\section*{Onsager--Lifshitz quantisation of closed orbits}

\subsection*{Premises and conventions}

A Bloch electron of charge $-e$, with $e>0$, moves in a uniform field $\mathbf B=\nabla\times\mathbf A=B\hat{\mathbf z}$ with $B>0$. I use SI units and gauges in which $\mathbf A$ has no $z$ component and does not depend on $z$. The canonical momentum $\mathbf p$, the wave vector $\mathbf k$ and the magnetic length $\ell$ are related by
\begin{equation}
\mathbf p=\hbar\mathbf k-e\mathbf A,\qquad \ell^2=\frac{\hbar}{eB}.
\label{eq:def}
\end{equation}
The subscript $\perp$ marks components in the $xy$ plane. I make four assumptions.

\begin{enumerate}
\item The electrons are independent and occupy one smooth band $\varepsilon(\mathbf k)$. In the field their Hamiltonian is given by the Peierls substitution,
\begin{equation}
H=\varepsilon\!\left(\frac{\mathbf p+e\mathbf A(\mathbf r)}{\hbar}\right),
\label{eq:H}
\end{equation}
with symmetric (Weyl) ordering of the operators. It contains no interband, Berry-phase, orbital-moment or Zeeman term, and spin enters as a degeneracy of two.
\item At the energy $E$ and the $k_z$ considered, the contour $\varepsilon=E$ is a simple closed curve with the lower energies inside and $\nabla_\perp\varepsilon\neq0$ on it. Every line of constant $k_y$ between its two extreme values of $k_y$ cuts it twice, and its curvature at these extremes is nonzero. I call the enclosed area $S(E,k_z)$ and omit tunnelling to other contours.
\item The field is weak, in the sense that $\ell$ is much larger than the lattice parameter and $\ell^2S\gg1$. I keep the two leading orders of the WKB expansion in $\ell^{-2}$.
\item The temperature is zero, there is no scattering, and the Fermi energy $E_F$ stays fixed when $B$ varies.
\end{enumerate}

\subsection*{The orbit in reciprocal space and in real space}

I first read \eqref{eq:H} as a classical Hamiltonian. With summation over repeated indices, Hamilton's equations are
\begin{equation}
\dot{\mathbf r}=\mathbf v=\frac1\hbar\nabla_{\mathbf k}\varepsilon,\qquad
\dot p_i=-e\,v_j\,\partial_iA_j .
\end{equation}
Along the trajectory the vector potential changes at the rate $\dot A_i=v_j\partial_jA_i$. Differentiating $\hbar\mathbf k=\mathbf p+e\mathbf A$ therefore gives $\hbar\dot k_i=-ev_j(\partial_iA_j-\partial_jA_i)$, which is
\begin{equation}
\hbar\dot{\mathbf k}=-e\,\mathbf v\times\mathbf B .
\label{eq:lorentz}
\end{equation}
The right side is perpendicular to $\mathbf B$, so $k_z$ is conserved. It is also perpendicular to $\mathbf v$, so $\dot\varepsilon=\hbar\,\mathbf v\cdot\dot{\mathbf k}=0$. The wave vector thus runs along the contour of premise 2. The transverse components of \eqref{eq:lorentz} read
\begin{equation}
\dot k_x=-\frac{v_y}{\ell^2},\qquad \dot k_y=\frac{v_x}{\ell^2}.
\label{eq:comp}
\end{equation}
Since $\mathbf v_\perp$ points out of the contour, the motion is counterclockwise when seen from positive $z$.

Both equations in \eqref{eq:comp} integrate at once in time:
\begin{equation}
x-X=\ell^2k_y,\qquad y-Y=-\ell^2k_x ,
\label{eq:real}
\end{equation}
where the constants $X$ and $Y$ locate the guiding centre. The projection of the real-space trajectory on the $xy$ plane is therefore the contour turned clockwise through a right angle and scaled by $\ell^2$. A rotation preserves the sense of circulation, so the projection is also a closed counterclockwise curve. Its area is $\ell^4S$, and the flux through it is
\begin{equation}
\Phi=B\ell^4S=\frac{\hbar}{e}\,\ell^2S .
\label{eq:flux0}
\end{equation}

\subsection*{Period and cyclotron mass}

By \eqref{eq:comp} the wave vector moves with speed $|\nabla_\perp\varepsilon|/(\hbar\ell^2)$. The time for one circuit is
\begin{equation}
\tau=\hbar\ell^2\oint\frac{dk}{|\nabla_\perp\varepsilon|},
\end{equation}
with $dk$ the element of arc length. The contours at $E$ and $E+dE$ are separated by the normal distance $dE/|\nabla_\perp\varepsilon|$, so the strip between them has area $dE\oint dk/|\nabla_\perp\varepsilon|$. The integral is thus $\partial S/\partial E$. I define the cyclotron mass $m_c$ by this derivative and obtain the angular frequency of the orbit:
\begin{equation}
m_c=\frac{\hbar^2}{2\pi}\frac{\partial S}{\partial E},\qquad
\omega_c=\frac{2\pi}{\tau}=\frac{eB}{m_c}.
\label{eq:mc}
\end{equation}
Premise 2 makes $m_c$ positive.

\subsection*{The action of one circuit}

In my gauges $p_z=\hbar k_z$ is a constant parameter, and the transverse motion is a periodic Hamiltonian motion of its own. Its action has two parts,
\begin{equation}
\oint\mathbf p_\perp\cdot d\mathbf r_\perp
=\hbar\oint\mathbf k_\perp\cdot d\mathbf r_\perp-e\oint\mathbf A\cdot d\mathbf r_\perp .
\end{equation}
In the first part I insert $dx=\ell^2dk_y$ and $dy=-\ell^2dk_x$ from \eqref{eq:real}. Green's theorem for a counterclockwise curve gives
\begin{equation}
\hbar\oint\mathbf k_\perp\cdot d\mathbf r_\perp
=\hbar\ell^2\oint(k_x\,dk_y-k_y\,dk_x)=2\hbar\ell^2S .
\end{equation}
By Stokes' theorem the second part is $-e\Phi$, which equals $-\hbar\ell^2S$ by \eqref{eq:flux0}. It cancels half of the first, leaving
\begin{equation}
\oint\mathbf p_\perp\cdot d\mathbf r_\perp=\hbar\ell^2S .
\label{eq:action}
\end{equation}
The Bohr--Sommerfeld rule sets this action equal to $2\pi\hbar(n+\gamma)$ with integer $n$, so that $\ell^2S=2\pi(n+\gamma)$. To justify the rule for the Hamiltonian \eqref{eq:H} and to fix the constant $\gamma$, I turn to the wave function.

\subsection*{The phase constant}

I choose the Landau gauge $\mathbf A=(0,Bx,0)$. Then $p_y$ and $p_z$ commute with $H$, and the eigenfunctions have the form $e^{ip_yy/\hbar+ik_zz}\varphi(x)$ with
\begin{equation}
\varepsilon\!\left(-i\frac{d}{dx},\,\frac{x-X}{\ell^2},\,k_z\right)\varphi=E\varphi,
\qquad X=-\frac{\ell^2p_y}{\hbar}.
\label{eq:oned}
\end{equation}
In terms of the variable $k_y=(x-X)/\ell^2$, the operator $k_x$ is $-i\ell^{-2}\,d/dk_y$. Hence $[k_x,k_y]=-i\ell^{-2}$, which identifies $\ell^{-2}$ as the parameter of the WKB expansion.

By premise 2 the classical motion covers an interval $x_1<x<x_2$, in which $\varepsilon=E$ has two solutions $k_x=k_+(x)$ and $k_x=k_-(x)$, with $k_+>k_-$. For a Weyl-ordered Hamiltonian the two leading WKB orders give the waves
\begin{equation}
\varphi_\pm(x)=\left|\frac{\partial\varepsilon}{\partial k_x}\right|_{k_\pm}^{-1/2}
\exp\!\left(i\int^xk_\pm\,dx'\right).
\end{equation}
The amplitudes are real. With $q=(k_+-k_-)/2$, the phase $\Theta(x)$ of the $+$ wave relative to the $-$ wave therefore grows at the rate $2q$.

At a turning point $x_0$, which is $x_1$ or $x_2$, the two branches meet at a value $k_0$ and $\partial\varepsilon/\partial k_x$ vanishes. There I expand the band as
\begin{equation}
\varepsilon-E=\tfrac12\varepsilon_{xx}(k_x-k_0)^2+\varepsilon_y\,\frac{x-x_0}{\ell^2},
\end{equation}
where $\varepsilon_{xx}=\partial^2\varepsilon/\partial k_x^2$ and $\varepsilon_y=\partial\varepsilon/\partial k_y$ are both nonzero by premise 2. The two terms balance when $k_x-k_0$ is of order $\ell^{-2/3}$ and $(x-x_0)/\ell^2$ is of order $\ell^{-4/3}$. On this scale the omitted terms of the Taylor series are smaller by at least a factor of order $\ell^{-2/3}$.

I put $\varphi=e^{ik_0x}\chi$ and $\xi=-\lambda(x-x_0)$, with $\lambda$ the real cube root of $2\varepsilon_y/(\ell^2\varepsilon_{xx})$. Equation \eqref{eq:oned} becomes Airy's equation, $d^2\chi/d\xi^2+\xi\chi=0$, and the allowed side is $\xi>0$. The solution that decays on the forbidden side is $\mathrm{Ai}(-\xi)$, and for large positive $\xi$
\begin{equation}
\mathrm{Ai}(-\xi)\simeq\frac{1}{\sqrt\pi\,\xi^{1/4}}
\cos\!\left(\tfrac23\xi^{3/2}-\frac\pi4\right).
\label{eq:airy}
\end{equation}
Near the turning point $q=|\lambda|\xi^{1/2}$, so $\tfrac23\xi^{3/2}=|\int_{x_0}^xq\,dx'|$.

Of the two exponentials in the cosine, the one whose phase increases with $x$ is the $+$ wave. Matching at $x_1$ and at $x_2$ thus gives two expressions for the same relative phase:
\begin{equation}
\Theta=2\int_{x_1}^xq\,dx'-\frac\pi2,\qquad
\Theta=-2\int_x^{x_2}q\,dx'+\frac\pi2 .
\end{equation}
A solution that decays on both sides exists when they agree modulo $2\pi$, that is, when
\begin{equation}
\int_{x_1}^{x_2}(k_+-k_-)\,dx=2\pi n+\pi .
\end{equation}
Because $dx=\ell^2dk_y$, the left side is $\ell^2S$, the action \eqref{eq:action} in units of $\hbar$. It is positive, so $n\ge0$. I have arrived at the Onsager--Lifshitz condition for the levels $E_n(k_z)$:
\begin{equation}
\ell^2S(E_n,k_z)=2\pi(n+\gamma),\qquad \gamma=\tfrac12 .
\label{eq:OL}
\end{equation}
Each of the two turning points contributes $\tfrac14$ to $\gamma$.

\subsection*{Flux, spacing and degeneracy}

Inserting \eqref{eq:OL} into \eqref{eq:flux0}, I find that the projected real-space orbit of level $n$ encloses the flux
\begin{equation}
\Phi_n=(n+\gamma)\,\frac he .
\label{eq:flux}
\end{equation}

Successive levels at the same $k_z$ differ in area by $2\pi/\ell^2$. By the mean value theorem this difference equals $(E_{n+1}-E_n)\,\partial S/\partial E$, with the derivative taken at an energy between the two levels. With $m_c$ from \eqref{eq:mc} at that energy,
\begin{equation}
E_{n+1}-E_n=\frac{2\pi}{\ell^2\,\partial S/\partial E}=\frac{\hbar eB}{m_c}=\hbar\omega_c .
\label{eq:spacing}
\end{equation}

The energy in \eqref{eq:OL} does not depend on $X$. In a sample of cross-section $L_xL_y$, periodic boundary conditions along $y$ space the values of $p_y$ by $2\pi\hbar/L_y$, and hence those of $X$ by $2\pi\ell^2/L_y$. Counting the centres that lie within the width $L_x$ gives
\begin{equation}
N_\phi=\frac{L_xL_y}{2\pi\ell^2}
\label{eq:deg}
\end{equation}
states for each $n$, $k_z$ and spin direction. This equals the number of zero-field states in the ring between two successive contours, which is the area $2\pi/\ell^2$ times the density $L_xL_y/(2\pi)^2$.

\subsection*{Periodicity in the inverse field}

I now set $E=E_F$ at fixed $k_z$. By \eqref{eq:OL}, level $n$ lies at the Fermi energy when the field has the value $B_n$ given by
\begin{equation}
\frac1{B_n}=\frac{2\pi e}{\hbar\,S(E_F,k_z)}\,(n+\gamma).
\label{eq:cross}
\end{equation}
The crossings are equally spaced in $1/B$, but the spacing depends on $k_z$. To find which spacing survives the sum over $k_z$, I calculate the density of states per unit volume. With \eqref{eq:deg}, two spin directions and the measure $dk_z/2\pi$, the closed orbits contribute
\begin{equation}
g(E)=\frac{1}{2\pi^2\ell^2}\int dk_z\sum_{n\ge0}\delta\big(E-E_n(k_z)\big).
\end{equation}

I introduce the continuous index $\nu(E,k_z)=\ell^2S/2\pi-\gamma$, which equals $n$ on level $n$ and has the derivative $\partial\nu/\partial E=\ell^2m_c/\hbar^2$. Then $\delta(E-E_n)=(\ell^2m_c/\hbar^2)\,\delta(\nu-n)$. Since $\nu\ge-\tfrac12$, negative integers add nothing, and I may extend the sum over all $n$. Poisson's formula, $\sum_n\delta(\nu-n)=1+2\sum_{j\ge1}\cos2\pi j\nu$, read as an identity between distributions, gives
\begin{equation}
g(E)=\frac{1}{2\pi^2\hbar^2}\int dk_z\,m_c
\left[1+2\sum_{j\ge1}\cos\big(j\ell^2S-2\pi j\gamma\big)\right].
\label{eq:poisson}
\end{equation}
By \eqref{eq:mc} the first term is $(4\pi^3)^{-1}\int dk_z\,\partial S/\partial E$, the density of states of the same orbits at zero field.

The remaining terms have the large phase $j\ell^2S$. On an interval of $k_z$ where $\partial S/\partial k_z\neq0$, one integration by parts shows that their integral is of order $\ell^{-2}$. Near a stationary point I write $S=S_0+\tfrac12S''\kappa^2$, with $\kappa$ the distance from that point along $k_z$, and I assume $S''\neq0$. The Fresnel integral
\begin{equation}
\int_{-\infty}^{\infty}e^{ij\ell^2S''\kappa^2/2}\,d\kappa
=\sqrt{\frac{2\pi}{j\ell^2|S''|}}\;e^{i\sigma\pi/4},
\qquad\sigma=\operatorname{sgn}S'',
\end{equation}
is of order $\ell^{-1}$, so the stationary points dominate in a weak field. By the method of stationary phase, each extremal cross-section $S_0$ of the Fermi surface adds to $g(E_F)$ the oscillating part
\begin{equation}
\tilde g=\frac{m_c}{\pi^2\hbar^2\ell}\sqrt{\frac{2\pi}{|S''|}}
\sum_{j\ge1}\frac{1}{\sqrt j}
\cos\!\left[2\pi j\left(\frac FB-\gamma\right)+\sigma\frac\pi4\right],
\label{eq:osc}
\end{equation}
where $m_c$ belongs to the extremal orbit and I have written $\ell^2S_0=2\pi F/B$. The frequency $F$ and the period are
\begin{equation}
F=\frac{\hbar S_0}{2\pi e},\qquad
\Delta\!\left(\frac1B\right)=\frac1F=\frac{2\pi e}{\hbar S_0}.
\label{eq:F}
\end{equation}
This is the spacing \eqref{eq:cross} at the extremal orbit. The constant $\gamma$ shifts the phase of the oscillation and leaves its frequency unchanged. Equations \eqref{eq:OL}, \eqref{eq:flux} and \eqref{eq:spacing} rest on premises 1 to 3. Equations \eqref{eq:osc} and \eqref{eq:F} need premise 4 and an extremum with $S''\neq0$ as well.

\subsection*{Illustration: belly and neck for $\mathbf B$ along [111]}

As a stand-in for gold I take a model fcc metal with one orbital per site and a hopping amplitude $-J$ to the twelve nearest neighbours. I assume a cubic lattice parameter $a=0.4$ nm, $J=1$ eV, and $E_F=0.4$ eV measured from the on-site energy. All the numbers below belong to this model and are not measured properties of gold.

Let $k_1,k_2,k_3$ be the components of $\mathbf k$ along the cubic axes, and put $u_i=k_ia/2$. Summing over the neighbours at $(a/2)(\pm1,\pm1,0)$ and its permutations gives
\begin{equation}
\varepsilon=-4J(\cos u_1\cos u_2+\cos u_2\cos u_3+\cos u_3\cos u_1).
\label{eq:band}
\end{equation}
I place $x$, $y$ and $z$ along $[1\bar10]$, $[11\bar2]$ and $[111]$, and write
\begin{equation}
(u_1,u_2,u_3)=(w+s+\theta,\;w+s-\theta,\;w-2s).
\end{equation}
Then $k_x=2\sqrt2\,\theta/a$, $k_y=2\sqrt6\,s/a$ and $k_z=2\sqrt3\,w/a$, and the element of area is $(8\sqrt3/a^2)\,d\theta\,ds$.

On the axis $s=\theta=0$ the energy is $-12J\cos^2w$, which stays below $E_F$ from the zone centre, $w=0$, to the centre L of the hexagonal zone face, $w=\pi/2$. The occupied region therefore passes through that face in a neck. The band \eqref{eq:band} is unchanged by $u_i\to-u_i$ and by $u_i\to\pi-u_i$, so the area of the contour around the axis is even in $k_z$ about both planes. It is thus stationary at $w=0$, the belly, and at $w=\pi/2$, the neck.

The addition theorems turn \eqref{eq:band} into a quadratic in $\cos\theta$:
\begin{equation}
-\frac{\varepsilon}{4J}=\cos^2\theta+2b\cos\theta-\sin^2(w+s),
\qquad b=\cos(w+s)\cos(w-2s).
\label{eq:quad}
\end{equation}
With $\eta=E/4J$, the contour around the axis is $\theta=\pm\theta_c(s)$, where
\begin{equation}
\cos\theta_c=D-b,\qquad D=\sqrt{b^2+\sin^2(w+s)-\eta}.
\end{equation}
It closes where $\theta_c=0$. The turning points $s_-<0<s_+$ are therefore the roots nearest to zero of
\begin{equation}
\cos^2(w+s)+2b+\eta=0,
\end{equation}
and on the two symmetry planes $s_-=-s_+$.

At the Fermi energy $\eta=0.10$. On the belly $D^2=1-\cos^2s\,\sin^22s-\eta\ge\tfrac{11}{27}-\eta$, and on the neck $D^2\ge\cos^2s_+-\eta$. Both bounds are positive, so $D$ is real between the turning points. For $|\theta|<\theta_c$, equation \eqref{eq:quad} gives $\varepsilon<E$. Each contour thus has two branches and the lower energies inside, as premise 2 requires.

Differentiating $\cos\theta_c$ gives $\partial\theta_c/\partial\eta=1/(2D\sin\theta_c)$. The moving limits add nothing to $\partial S/\partial E$, because $\theta_c$ vanishes there. The area and, from \eqref{eq:mc}, the mass are
\begin{equation}
S=\frac{16\sqrt3}{a^2}\int_{s_-}^{s_+}\theta_c\,ds,\qquad
m_c=\frac{\sqrt3\,\hbar^2}{\pi a^2J}\int_{s_-}^{s_+}\frac{ds}{D\sin\theta_c}.
\label{eq:model}
\end{equation}
I evaluate these integrals numerically and take $S''$ from a finite difference with a step of 0.02 in $w$. The last four rows of the table are for $B=10$ T. In them $B^2/F$ is the local period in $B$, and $\ell^2\sqrt{S_0/\pi}$ is the radius of a circle with the area of the projected real-space orbit. The free-electron mass is $m_e$.

\begin{center}
\begin{tabular}{lcc}
 & belly & neck\\ \hline
$s_+$ & $0.975$ & $0.186$\\
$S_0$ (nm$^{-2}$) & $429$ & $16.3$\\
$F$ (T) & $4.50 \times 10^{4}$ & $1700$\\
$1/F$ (T$^{-1}$) & $2.22 \times 10^{-5}$ & $5.87 \times 10^{-4}$\\
$m_c/m_e$ & $0.97$ & $0.51$\\
$S''$ & $-2.8$ & $13$\\ \hline
$F/B$ & $4500$ & $170$\\
$\hbar\omega_c$ (meV) & $1.2$ & $2.3$\\
$B^2/F$ (T) & $0.00222$ & $0.0587$\\
$\ell^2\sqrt{S_0/\pi}$ (nm) & $769$ & $150$
\end{tabular}
\end{center}

At this field $\ell=8.11$ nm, or 20 lattice parameters, and $\ell^2S_0/2\pi=F/B$ exceeds one hundred on both orbits, so premise 3 is met. By \eqref{eq:flux0}, $F/B$ is also the flux through the orbit at the Fermi energy in units of $h/e$.

I can check the neck in closed form. To second order about L in the plane $w=\pi/2$, equation \eqref{eq:quad} gives $\varepsilon=4J(\theta^2+3s^2)=\tfrac12Ja^2k_\perp^2$. The contour is then a circle of area $2\pi E_F/(Ja^2)$, and \eqref{eq:F} gives $F=\hbar E_F/(eJa^2)=1650$ T, which is 3.4 per cent below the value from \eqref{eq:model}.

The Fermi energy $E_F$ is varied in the figure, which compares the neck frequency from the area \eqref{eq:model} with this closed form at fixed $a=0.4$ nm and $J=1$ eV. The two agree at small $E_F$, where the neck is a narrow circle about L. As the neck widens, the terms beyond second order in $k_\perp$ enlarge its area, and the full result rises increasingly above the straight line.

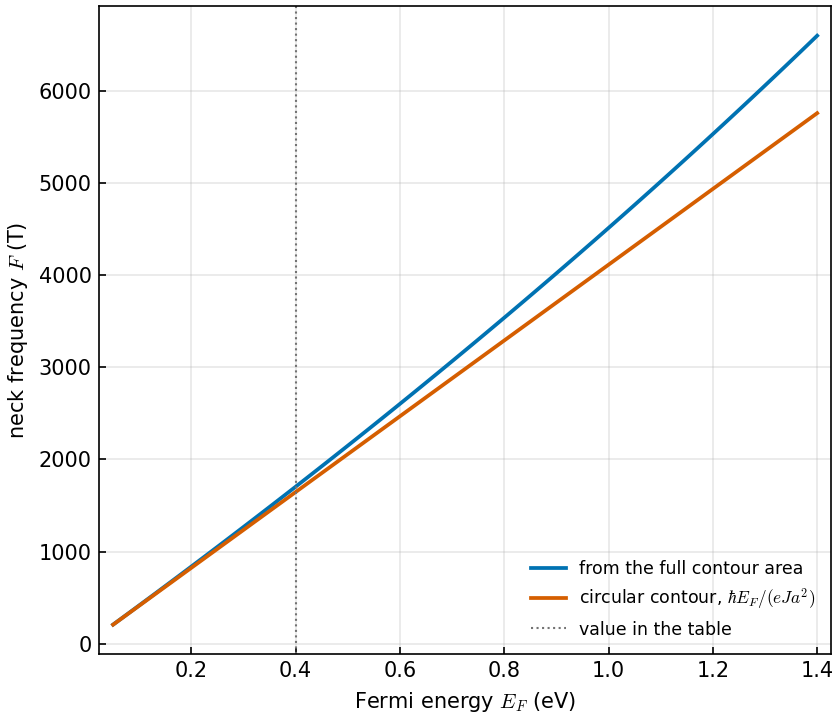

The belly is a maximum of the area and enters \eqref{eq:osc} with the phase $-\pi/4$, while the neck is a minimum and enters with $+\pi/4$. For $\mathbf B$ along [111] the density of states of the model thus contains a belly oscillation of frequency $4.50 \times 10^{4}$ T and a neck oscillation of frequency $1700$ T, with 26.4 belly periods in each neck period.